\section*{Three-level charge pumping: emission transient and saturation}

Three-level charge pumping reads an interface-trap density from how the pumped current depends on an intermediate gate level. The reading requires traps near the Fermi level of that level to reach equilibrium before the step ends. This guide follows an analysis that breaks the requirement, then repairs it. At each \textbf{Predict} prompt, write down an answer before reading on.

\subsection*{The cycle and its premises}

Take a model n-channel silicon transistor with an HfO$_2$ gate stack at 300 K. Its gate area is $A=$ 1000 $\mu$m$^2$ and the gate is cycled at $f=$ 5 kHz. Each period has three levels.

\begin{enumerate}
\item \textbf{Inversion.} Interface traps fill with electrons from the source and drain.
\item \textbf{Step.} The gate stays for a time $t$ at an intermediate level, which sets the Fermi level $E_F$ at the interface. Traps may emit electrons to the conduction band, and these return to the source and drain.
\item \textbf{Accumulation.} Each electron still trapped recombines with a hole from the body.
\end{enumerate}

The period stays fixed when $t$ changes; the other levels take up the difference. During the return to inversion, traps below an energy $E_L$ emit their holes back to the valence band and so contribute no net current. Traps above $E_L$ capture new electrons. The rising edge fixes $E_L$, independently of $t$ and $E_F$.

Let $q$ be the magnitude of the electron charge and $D$ the number of traps per area and energy. $E_F$ is an energy, not a potential, and $I$ is the magnitude of the pumped current. The model rests on these premises:

\begin{itemize}
\item Inversion fills every trap that counts, and the edge from step to accumulation is too fast for emission.
\item $E_F$ is constant during the step, electrons at the interface obey nondegenerate statistics, and hole exchange during the step is left out.
\item All interface traps share one capture cross-section. Spin degeneracy is absorbed in the trap energy $E$.
\item Traps inside the HfO$_2$ keep their charge throughout the cycle.
\item $E_L$ lies many $k_BT$ below $E_F$, and the filled range extends far enough upward that its top empties early in the step.
\end{itemize}

The two step levels place $E_F$ at 0.41 eV and 0.39 eV below the conduction-band edge $E_c$. Call them the deep and the shallow level. Their separation is $\Delta E=$ 20 meV.

The readings below are synthetic. They come from the current law derived later, with an assumed uniform density $D=$ 5000 $\mu$m$^{-2}$\,eV$^{-1}$, where $1\,\mu\mathrm{m}^{-2}=10^{8}\,\mathrm{cm}^{-2}$. The assumed emission prefactor is $\nu=$ 300 ns$^{-1}$, and $E_L$ is assumed to lie 0.30 eV above the valence-band edge. The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021).

\subsection*{Wrong attempt: the step is too short}

\textbf{This attempt is wrong, and so is its answer.} Find the line that fails.

The analyst chooses a step of $t=$ 1 $\mu$s and argues that traps above $E_F$ empty while traps below it stay full. The pumped current would then be
\begin{equation}
I(E_F)=qAf\int_{E_L}^{E_F}D(E)\,dE .
\label{wrongline}
\end{equation}
Differentiation with respect to the upper limit gives
\begin{equation}
\frac{dI}{dE_F}=qAf\,D(E_F).
\label{wrongscan}
\end{equation}
The readings are 1922.77 pA at the deep level and 1927.32 pA at the shallow level. Replacing the derivative by the finite difference,
\begin{equation}
D_{\mathrm{app}}=\frac{I_{\mathrm{shallow}}-I_{\mathrm{deep}}}{qAf\,\Delta E},
\label{apparent}
\end{equation}
the analyst reports $D_{\mathrm{app}}=$ 284 $\mu$m$^{-2}$\,eV$^{-1}$. \textbf{This is the wrong answer.}

\subsection*{The symptom}

\textbf{Predict.} Repeat both readings with a step of 2 $\mu$s. What should happen to the extracted density if the attempt is sound?

It should stay the same, because the trap density does not depend on how long the gate waits. Instead, equation (\ref{apparent}) now gives 552 $\mu$m$^{-2}$\,eV$^{-1}$, which is 1.94 times the first result.

A second symptom lies in the time dependence. At the deep level the current falls from 1922.77 pA to 1854.90 pA when the step is lengthened. Traps are therefore still emitting after the shorter step, whereas equation (\ref{wrongline}) contains no $t$ at all.

\textbf{Predict.} Which line of the attempt has to go?

The faulty line is equation (\ref{wrongline}). Its upper limit is $E_F$, which presumes that emission has finished. The differentiation that follows it is correct calculus applied to the wrong boundary.

\subsection*{Mended derivation, part 1: one trap}

Let $n(E,t)$ be the probability that a trap at energy $E$ holds an electron after a step of length $t$. Let $c$ be the electron capture rate of an empty trap. For nondegenerate electrons,
\begin{equation}
c=\nu\exp\left(-\frac{E_c-E_F}{k_BT}\right),\qquad \tau_F=\frac{1}{c}.
\label{tau}
\end{equation}
Here $\nu$ is the product of capture cross-section, thermal velocity and effective density of conduction-band states.

\textbf{Predict.} Given $c$, what must the emission rate be for equilibrium to reproduce Fermi--Dirac occupancy?

Write $u=\exp[(E-E_F)/k_BT]$. The equilibrium occupancy is $1/(1+u)$. Balancing capture $c\,u/(1+u)$ against emission $e/(1+u)$ gives $e=cu$. The rate equation is therefore
\begin{equation}
\frac{\partial n}{\partial t}=c(1-n)-cu\,n .
\label{rate}
\end{equation}
With $n=1$ at the start of the step, its solution is
\begin{equation}
n(E,t)=\frac{1}{1+u}+\frac{u}{1+u}\exp\left[-\frac{(1+u)t}{\tau_F}\right].
\label{occupancy}
\end{equation}
The first term is the equilibrium occupancy. The second is the excess charge that the faulty line omitted.

\subsection*{Mended derivation, part 2: all traps}

Each trapped electron counted above $E_L$ contributes one charge $q$ per period, so
\begin{equation}
I=qAf\int_{E_L}D(E)\,n(E,t)\,dE .
\label{countall}
\end{equation}
Take $D$ uniform. With $E_L$ many $k_BT$ below $E_F$, the equilibrium term integrates to $D(E_F-E_L)$.

For the excess term, use $dE=k_BT\,du/u$ and define $s=t/\tau_F$. By the premises on the ends of the energy range, the limits on $u$ may be taken as zero and infinity:
\begin{equation}
\int_0^\infty\frac{e^{-s(1+u)}}{1+u}\,du
=\int_1^\infty\frac{e^{-sw}}{w}\,dw=E_1(s).
\label{excess}
\end{equation}
The substitution is $w=1+u$, and $E_1$ is the exponential integral. The current law is
\begin{equation}
I=qAfD\left[E_F-E_L+k_BT\,E_1\left(\frac{t}{\tau_F}\right)\right].
\label{current}
\end{equation}

The bracket has a direct reading. The current equals that of traps filled from $E_L$ up to an effective boundary
\begin{equation}
E_b=E_F+k_BT\,E_1(s).
\label{boundary}
\end{equation}

\textbf{Predict.} For a very short step, does $E_b$ depend on $E_F$?

For $s\to0$, $E_1(s)\to-\ln s-\gamma$, where $\gamma$ is Euler's constant. Insert $s=\nu t\exp[-(E_c-E_F)/k_BT]$. The two appearances of $E_F$ cancel:
\begin{equation}
E_b\to E_c-k_BT\left[\ln(\nu t)+\gamma\right].
\label{shortboundary}
\end{equation}
The boundary is then set by the clock. Moving the step level barely moves it, so the difference of currents says little about the density at $E_F$. For $s\to\infty$, $E_1(s)\to0$ and $E_b\to E_F$, which restores the faulty line under the condition it needed.

The boundaries for the two step levels nearly coincide at short times and separate as each levels off at its own $E_F$. The curves show $E_b-E_c$ from equation (\ref{boundary}) against the step time, with $E_F$ held at 0.41 eV (deep) and 0.39 eV (shallow) below $E_c$, at 300 K and $\nu=$ 300 ns$^{-1}$. The short-time limit of equation (\ref{shortboundary}) follows both at first, then continues below them.

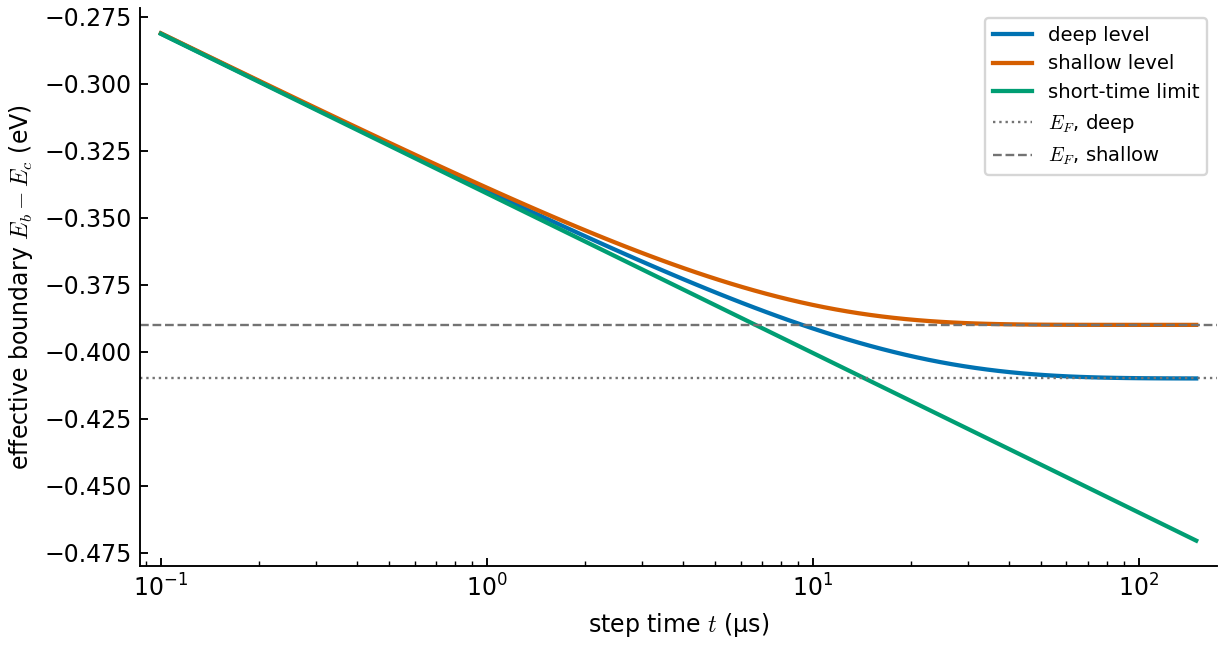

\subsection*{Two slopes from one current}

Since $dE_1/ds=-e^{-s}/s$, the slope against the logarithm of time is
\begin{equation}
\frac{\partial I}{\partial\ln t}=-qAfk_BT\,D\,e^{-t/\tau_F}.
\label{timeslope}
\end{equation}
For $t\ll\tau_F$ the current falls by $qAfk_BTD$ per unit of $\ln t$. The fall fades out once $t$ exceeds $\tau_F$.

\textbf{Predict.} What is the other slope, against $E_F$ at fixed $t$? Remember that $\tau_F$ depends on $E_F$.

From equation (\ref{tau}), $\partial s/\partial E_F=s/k_BT$. The explicit $E_F$ in equation (\ref{current}) contributes $1$, and the exponential integral contributes $-e^{-s}$. Hence
\begin{equation}
\frac{\partial I}{\partial E_F}=qAfD\left(1-e^{-t/\tau_F}\right).
\label{levelslope}
\end{equation}
This is the mended form of equation (\ref{wrongscan}). Short steps suppress the level slope by just the amount that remains in the time slope:
\begin{equation}
\frac{\partial I}{\partial E_F}-\frac{1}{k_BT}\frac{\partial I}{\partial\ln t}=qAfD .
\label{sumrule}
\end{equation}
For uniform $D$ this sum holds at every step time covered by the premises.

The readings show this sharing. Between 1 and 2 $\mu$s at the deep level, the fall divided by $qAfk_BT\ln(t_2/t_1)$ gives 4730 $\mu$m$^{-2}$\,eV$^{-1}$, where $t_1$ and $t_2$ are the two times. The missing density was in the transient.

\subsection*{When the density varies with energy}

In saturation the excess term vanishes and $n$ becomes the Fermi function $n_F=1/(1+u)$. Differentiating equation (\ref{countall}) then gives
\begin{equation}
\frac{dI_{\mathrm{sat}}}{dE_F}=qAf\int D(E)\,\frac{\partial n_F}{\partial E_F}\,dE .
\label{kernel}
\end{equation}
The weight $\partial n_F/\partial E_F$ is even about $E_F$ and has unit area. If $D$ is linear in energy across this weight, its sloping part integrates to zero, and
\begin{equation}
\frac{dI_{\mathrm{sat}}}{dE_F}=qAf\,D(E_F).
\label{saturated}
\end{equation}
The scan is thus local in energy after saturation, under the stated linearity.

\subsection*{Size of the error}

The two step levels are a finite distance apart, so equation (\ref{levelslope}) must be averaged between them. Integration gives
\begin{equation}
\frac{D_{\mathrm{app}}}{D}=1-\frac{k_BT}{\Delta E}\left[E_1(s_{\mathrm{deep}})-E_1(s_{\mathrm{shallow}})\right].
\label{error}
\end{equation}

\textbf{Predict.} The deep level has $\tau_F=$ 25.7 $\mu$s and the shallow level has 11.9 $\mu$s. Is the result of a 1 $\mu$s step slightly low or badly low?

Equation (\ref{error}) gives $D_{\mathrm{app}}/D=$ 0.0569. The reported density is too small by a factor of 17.6.

To mend the measurement, choose a tolerated fractional deficit $\varepsilon$. Equation (\ref{levelslope}) requires $e^{-t/\tau_F}\leq\varepsilon$, or
\begin{equation}
t\geq\tau_F\ln\frac{1}{\varepsilon}.
\label{dwell}
\end{equation}
The deep level has the longer $\tau_F$ and sets the demand. For $\varepsilon=$ 0.01 it asks for at least 119 $\mu$s. A step of 150 $\mu$s satisfies this and fits within the period of 200 $\mu$s. The full comparison is:

\begin{center}
\begin{tabular}{cccc}
Step & Deep level & Shallow level & $D_{\mathrm{app}}$ \\
($\mu$s) & (pA) & (pA) & ($\mu$m$^{-2}$\,eV$^{-1}$) \\
\hline
1 & 1922.77 & 1927.32 & 284 \\
2 & 1854.90 & 1863.74 & 552 \\
150 & 1642.28 & 1722.34 & 4997
\end{tabular}
\end{center}

The last row recovers the assumed density within the tolerance. These densities belong to the model device.

\subsection*{Is reaching the Fermi level enough?}

\textbf{Predict.} Extend the short-time boundary of equation (\ref{shortboundary}) until it meets $E_F$. Is the scan saturated at that moment?

The meeting condition is $\ln s+\gamma=0$, so $t=\tau_Fe^{-\gamma}$. Equation (\ref{levelslope}) then returns a fraction
\begin{equation}
1-\exp\left(-e^{-\gamma}\right)
\label{crossing}
\end{equation}
of the density, which is 0.430. The crossing marks the bend in the transient. Saturation to a chosen tolerance comes later, at the time set by equation (\ref{dwell}).

\subsection*{Final check: move the step level deeper}

Keep the successful 150 $\mu$s step, but lower $E_F$ to 0.50 eV below $E_c$. The density is still uniform.

\textbf{Predict.} What will the scan report?

The relaxation time grows exponentially with depth and is now 837 $\mu$s. The local slope returns a fraction 0.164 of the density. A scan at one fixed step time therefore draws a fall in $D_{\mathrm{app}}$ toward midgap that the traps do not have.

At this level, equation (\ref{dwell}) asks for 3.85 ms at the same tolerance. That exceeds the present period, so $f$ must be lowered before the step can be made long enough. The deepest level in a scan sets the step time, and the step time limits the frequency.